The Hohenberg–Kohn map for one electron: limits and scaling of a sech² well

From density to potential

Take one electron of constant mass m, without magnetic field or spin coupling, in a smooth, bounded, real potential energy v(r) with a bound ground state of energy E. This state is nondegenerate and can be chosen positive, so it equals √n, where the density n integrates to one. Dividing the Schrödinger equation by √n gives

v − E = (ħ²/2m) ∇²√n / √n.   (1)

This is the Hohenberg–Kohn map: the density fixes the potential up to a constant. Conversely, let H be the Hamiltonian built from (1). For a trial state f√n with vanishing boundary terms, integration by parts gives ⟨H − E⟩ = (ħ²/2m) ∫ n|∇f|² dr ≥ 0, so √n is its ground state.

The functional F[n] is the least kinetic energy among states of density n. A phase θ(r) adds (ħ²/2m) ∫ n|∇θ|² dr ≥ 0 to the kinetic energy of √n, so

F[n] = (ħ²/8m) ∫ |∇n|²/n dr.   (2)

In atomic units with m = 1 the prefactors are 1/2 and 1/8.

Dimensional analysis

In d dimensions, compress the density to λᵈn(λr). Each derivative brings a factor λ, so F becomes λ²F and v(r) − E becomes λ²[v(λr) − E]. For a density of given shape and width a, all energies are therefore multiples of

ε = ħ²/(2ma²).

At fixed shape, halving the width quadruples them and doubling the mass halves them, with no crossover in either parameter.

The sech² density and its family

In one dimension, set u = x/a and take

n = (C/a) sech²ˢ u,

with shape exponent s > 0 and normalising constant C. The sech² density has s = 1 and C = 1/2. Since d(ln √n)/du = −s tanh u, equation (1) gives v − E = ε[s² − s(s + 1) sech² u]. Choosing v = 0 at infinity yields the Pöschl–Teller well

v = −V₀ sech² u,   V₀ = s(s + 1)ε,   B = −E = s²ε,   (3)

with depth V₀ and binding energy B.

Equation (2) becomes F = s²ε⟨tanh² u⟩, averaged over n. The derivative of tanh u sech²ˢ u is [1 − (2s + 1) tanh² u] sech²ˢ u and integrates to zero. Hence ⟨tanh² u⟩ = 1/(2s + 1) and

F = s²ε/(2s + 1).   (4)

Depth, width and mass set the shape through one dimensionless strength:

g = V₀/ε = 2mV₀a²/ħ²,   s = [√(1 + 4g) − 1]/2.   (5)

Small g: shallow, narrow or light

Iterating s = g − s² gives s = g − g² + O(g³). Then (3) and (4) give

B = V₀g[1 − 2g + O(g²)],
F = V₀g[1 − 4g + O(g²)].   (6)

The leading term is mA²/(2ħ²), where A = ∫|v| dx = 2V₀a. At this order depth and width act through their product. The density tail falls as exp(−2s|x|/a), with decay length

a/(2s) = [ħ²/(4mV₀a)] [1 + g + O(g²)].

In this regime, narrowing the well at fixed depth spreads the electron out.

Large g: deep, wide or heavy

Expanding the root in (5) gives s = √g − 1/2 + O(1/√g). Near its bottom the well is −V₀ + V₀x²/a², an oscillator with ħω = 2ε√g. Equation (3) gives E + V₀ = sε, and with (4),

B = V₀ − ħω/2 + ε/2 + O(ε/√g),
F = ħω/4 − ε/2 + O(ε/√g).   (7)

The level lies above the bottom by the zero-point energy, which scales as √(V₀/m)/a, less an anharmonic correction ε/2 that is independent of depth.

Crossovers

From (3), B/V₀ = s/(s + 1), which rises from 0 to 1. Define the crossover as the point where the level lies halfway down the well. This gives s = 1 and g = 2: the sech² density marks the crossover, at width a = ħ/√(mV₀).

At fixed depth and mass, F/V₀ = s/[(s + 1)(2s + 1)] vanishes in both limits. Its derivative is proportional to 1 − 2s², so the kinetic energy peaks at s = 1/√2, or g = (1 + √2)/2, where F = (3 − 2√2)V₀.

The binding energy and the kinetic energy rise together at small g and then part: B/V₀ passes 1/2 at g = 2 and climbs towards 1, while F/V₀ peaks just before this crossover and falls back towards zero. The curves are the exact results (3) and (4), with s from (5), on a logarithmic axis of g. At fixed depth and mass g is proportional to a², so the well widens from left to right.

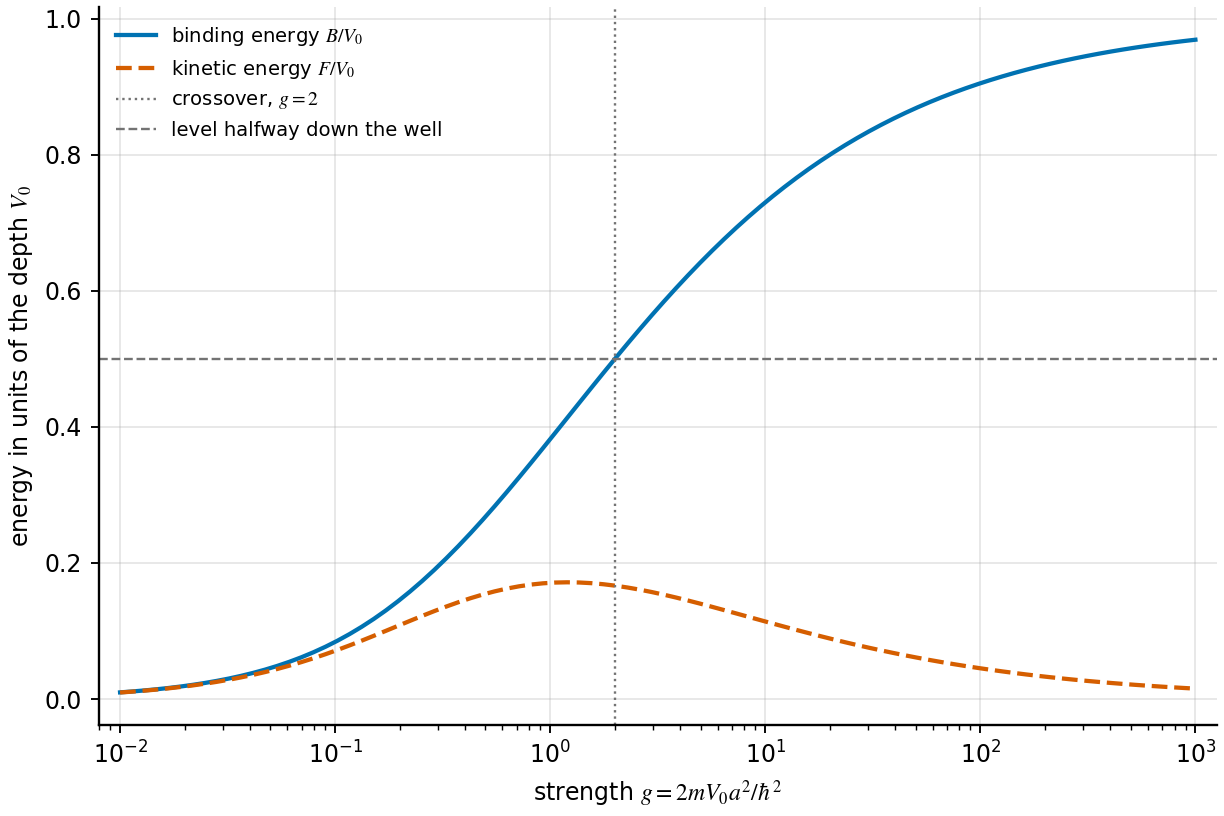

Position also has two regimes. For s = 1, both n and v are proportional to sech² u. Near the centre this is 1 − u² + O(u⁴). In the tails, with w = exp(−2|u|), it is 4w/(1 + w)² = 4w[1 − 2w + O(w²)]. The turning points v = E separate the classically allowed centre from the forbidden tails. They lie at |tanh u| = 1/√2, and the probability beyond them is 1 − 1/√2 = 0.293, whatever the width or mass.

Numbers for a model quantum well

Assume a one-dimensional semiconductor well with effective mass 0.1 times the electron mass and a sech² density with a = 3 nm. Then B = ε = 42.3 meV, V₀ = 84.7 meV and F = 14.1 meV. The turning points lie at x = ±2.64 nm.

Now hold this depth and mass fixed and vary the width:

• At an assumed a = 0.5 nm, g = 0.0556. Equations (3) and (5) give B = 4.24 meV, and the small-g form (6) gives 4.18 meV. The tail decay length is 4.74 nm, against 1.50 nm at the crossover.

• At an assumed a = 18 nm, g = 72. Equations (3) and (5) give B = 75.26 meV, and the large-g form (7) gives 75.28 meV, with ħω = 20.0 meV.

• Between these widths, the model's kinetic energy peaks at a = 2.33 nm, where F = 14.5 meV.